## Appendix: The Born approximation in the Abrikosov–Gor'kov equation

The transition temperature of a superconductor with magnetic impurities obeys

$$\ln\frac{T_{c0}}{T_c}=\psi\!\left(\tfrac12+\frac{\Gamma}{2\pi k_BT_c}\right)-\psi\!\left(\tfrac12\right),\qquad \Gamma=\frac{\hbar}{\tau_s}, \tag{A1}$$

where $\psi$ is the digamma function, $T_{c0}$ is the transition temperature without impurities and $1/\tau_s$ is the exchange scattering rate in the Born approximation. This appendix drops the Born approximation and keeps the other premises. The digamma form survives, and $\Gamma$ acquires a correction factor.

### Model and conventions

In La$_{1-x}$Gd$_x$Al$_2$, a fraction $x$ of the La sites carries a spin. The model treats each spin as a static classical vector along a unit vector $\mathbf n$. Directions are independent and isotropic, and there is no applied field. At an impurity site the conduction electrons have the energy $U\,\mathbf n\cdot\boldsymbol\sigma$, with Pauli matrices $\boldsymbol\sigma$; potential scattering is left out.

The band is wide and symmetric about the Fermi level, with a constant density of states $N_0$ per spin and formula unit. The pairing is weak-coupling, isotropic and singlet, with a spatially uniform gap $\Delta$. Impurity averages are taken to first order in $x$ in the self-energy and in the pair vertex. Matsubara frequencies $\omega_n=(2n+1)\pi k_BT$ are written as energies, and $s=\operatorname{sgn}\omega_n$. The strength of one impurity is measured by

$$v=\pi N_0U .$$

### Where the assumption enters

The local normal-state Green function is $-i\pi N_0s$. Repeated scattering from one impurity therefore sums to

$$T_s=U\,\mathbf n\cdot\boldsymbol\sigma\,\left(1+ivs\,\mathbf n\cdot\boldsymbol\sigma\right)^{-1}
=\frac{U}{1+v^2}\left(\mathbf n\cdot\boldsymbol\sigma-ivs\right), \tag{A2}$$

because $(\mathbf n\cdot\boldsymbol\sigma)^2=1$. The Born approximation keeps the terms of order $U^2$ in the self-energy and in the pair vertex. Here both are calculated from the full $T_s$.

**Self-energy.** The average over $\mathbf n$ removes the term linear in $\mathbf n$. The self-energy $x\langle T_s\rangle$ changes the frequency to $\tilde\omega_n$, with

$$|\tilde\omega_n|=|\omega_n|+\Gamma_1,\qquad \Gamma_1=\frac{xUv}{1+v^2}. \tag{A3}$$

**Pair vertex.** A singlet pair has the spin matrix $i\sigma_y$, and its two electrons have opposite frequencies. Scattering of both from the same impurity gives

$$\left\langle T_s\,(i\sigma_y)\,T_{-s}^{\mathsf T}\right\rangle
=-U^2\,\frac{1-v^2}{(1+v^2)^2}\,(i\sigma_y). \tag{A4}$$

The momentum sum of the pair propagator is

$$N_0\int_{-\infty}^{\infty}\frac{d\xi}{\xi^2+\tilde\omega_n^2}=\frac{\pi N_0}{|\tilde\omega_n|}.$$

To linear order in $\Delta$, the renormalised gap $\tilde\Delta_n$ thus satisfies

$$\tilde\Delta_n=\Delta-\Gamma_2\frac{\tilde\Delta_n}{|\tilde\omega_n|},\qquad
\Gamma_2=xUv\,\frac{1-v^2}{(1+v^2)^2}. \tag{A5}$$

Solving (A5) and inserting (A3) yields

$$\frac{\tilde\Delta_n}{|\tilde\omega_n|}=\frac{\Delta}{|\omega_n|+\Gamma},\qquad
\Gamma=\Gamma_1+\Gamma_2=\frac{2\pi xN_0U^2}{(1+v^2)^2}. \tag{A6}$$

### Return to the digamma equation

With $\rho=\Gamma/(2\pi k_BT_c)$, the linearised gap equation contains the sum of $1/(n+\tfrac12+\rho)$ over $n\ge0$ up to the pairing cutoff. The cutoff energy is taken to be large compared with $k_BT_{c0}$ and $\Gamma$. Eliminating the coupling constant through the equation for $T_{c0}$ leaves

$$\ln\frac{T_{c0}}{T_c}=\sum_{n=0}^{\infty}\left(\frac1{n+\frac12}-\frac1{n+\frac12+\rho}\right)
=\psi(\tfrac12+\rho)-\psi(\tfrac12).$$

This is (A1) with $\Gamma$ from (A6). The Born approximation therefore enters through the value of $\Gamma$, not through the digamma function.

### The first correction

For $v\to0$, (A6) reduces to the golden-rule value

$$\Gamma_B=\frac{\hbar}{\tau_s}=2\pi xN_0U^2 .$$

The next order follows from

$$\Gamma_1=xUv\,(1-v^2+\dots),\qquad \Gamma_2=xUv\,(1-3v^2+\dots),$$

so that

$$\boxed{\;\Gamma=\Gamma_B\left(1-2v^2+\dots\right)\;} \tag{A7}$$

One quarter of the correction comes from the self-energy and three quarters from the pair vertex. The remainder beyond the first correction is

$$\frac{\Gamma}{\Gamma_B}-(1-2v^2)=\frac{v^4(3+2v^2)}{(1+v^2)^2}>0,$$

so the first correction alone makes the pair breaking slightly too weak.

The ratio $\Gamma/\Gamma_B$, which depends on no parameter other than $v$, is plotted for the full result (A6), the first correction (A7) and the Born approximation. The first two curves leave the Born value together and then separate, with the first correction always the lower. At $v=1/2$ the full ratio is 0.64, while the first correction gives 0.50.

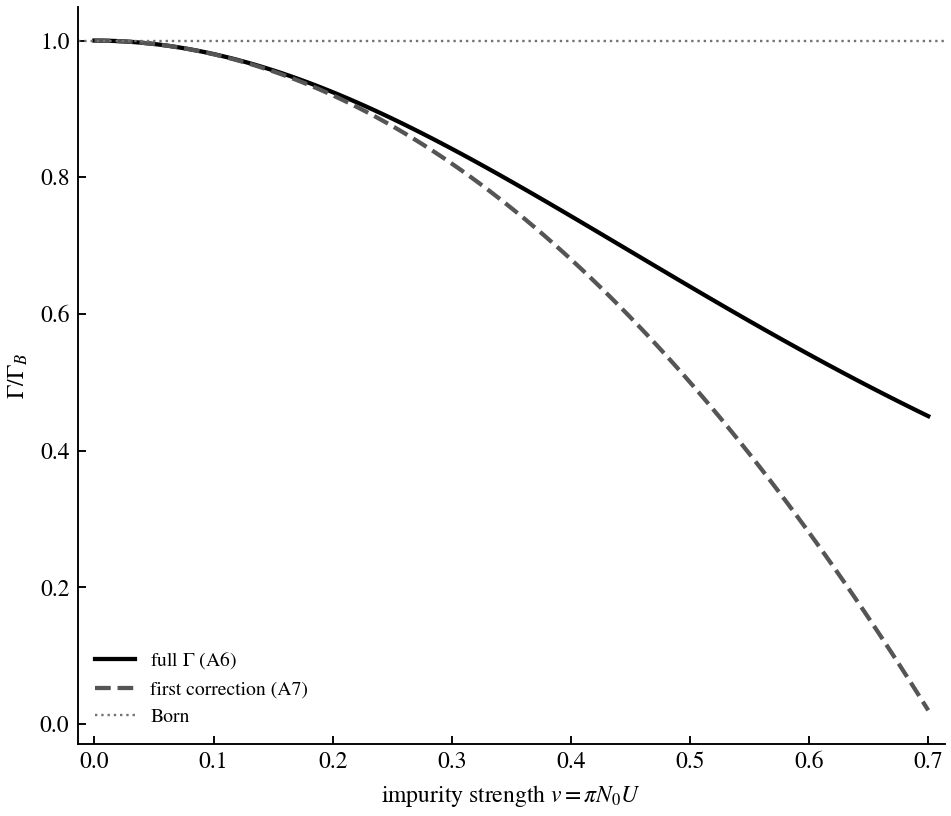

At fixed $x$, differentiation of (A1) converts (A7) into a shift of the transition temperature:

$$\frac{\delta T_c}{T_c}=2v^2\,\frac{\rho\,\psi'(\frac12+\rho)}{1-\rho\,\psi'(\frac12+\rho)}, \tag{A8}$$

with $\rho$ and $T_c$ on the right taken from the Born result. As $T_c\to0$, $\rho$ diverges and the denominator tends to $1/(12\rho^2)$. The linear shift (A8) then diverges, so near the critical concentration the correction has to be made in $\Gamma$ before (A1) is solved.

The critical concentration itself follows from the large-argument form $\psi(\tfrac12+\rho)\to\ln\rho$. With Euler's constant $\gamma$,

$$\Gamma_c=\frac{\pi}{2e^{\gamma}}\,k_BT_{c0},\qquad
x_c=\frac{\Gamma_c}{2\pi N_0U^2}\,(1+v^2)^2 . \tag{A9}$$

To first order, $x_c$ rises by the fraction $2v^2$.

### Size in a model of La$_{1-x}$Gd$_x$Al$_2$

The parameters are assumed: $T_{c0}=$ 3 K, $N_0=$ 1.5 eV$^{-1}$ per spin and formula unit, and $U=$ 60 meV. The results below belong to this model. They give $v=$ 0.283, and the first correction lowers $\Gamma$ by 16.0 %. The full factor $(1+v^2)^{-2}$ lowers it by 14.3 %.

The critical concentration is 0.672 % in the Born approximation, 0.779 % with the factor $1+2v^2$, and 0.784 % from (A9). Solving (A1) with the three values of $\Gamma$ gives these transition temperatures:

| $x$ (%) | $T_c$ (K), Born | $T_c$ (K), first correction (A7) | $T_c$ (K), full $\Gamma$ (A6) |
|---|---|---|---|
| 0.2 | 2.36 | 2.46 | 2.45 |
| 0.4 | 1.65 | 1.88 | 1.86 |
| 0.6 | 0.741 | 1.22 | 1.17 |

At $x=$ 0.4 %, the linear formula (A8) gives a rise of 0.246 K, compared with 0.214 K from the full $\Gamma$.

### What the shape of the curve can show

Since $\Gamma$ is proportional to $x$ at fixed $v$, $\Gamma/\Gamma_c=x/x_c$. The curve of $T_c/T_{c0}$ against $x/x_c$ is therefore the same for every $v$. In particular, the initial slope $k_B(T_{c0}-T_c)=\pi\Gamma/4$ gives

$$-\frac{x_c}{T_{c0}}\left.\frac{dT_c}{dx}\right|_{x=0}=\frac{\pi^2}{8e^{\gamma}}=0.693,$$

which contains no $v$. Within the model, agreement with the reduced digamma curve does not test the Born approximation.

The correction appears when the concentration scale is converted into an exchange energy. With $N_0$ known, a Born analysis equates $2\pi xN_0U_B^2$ with the $\Gamma$ of (A6) and returns

$$U_B=\frac{U}{1+v^2}.$$

For the assumed $U=$ 60 meV, it would return $U_B=$ 55.6 meV.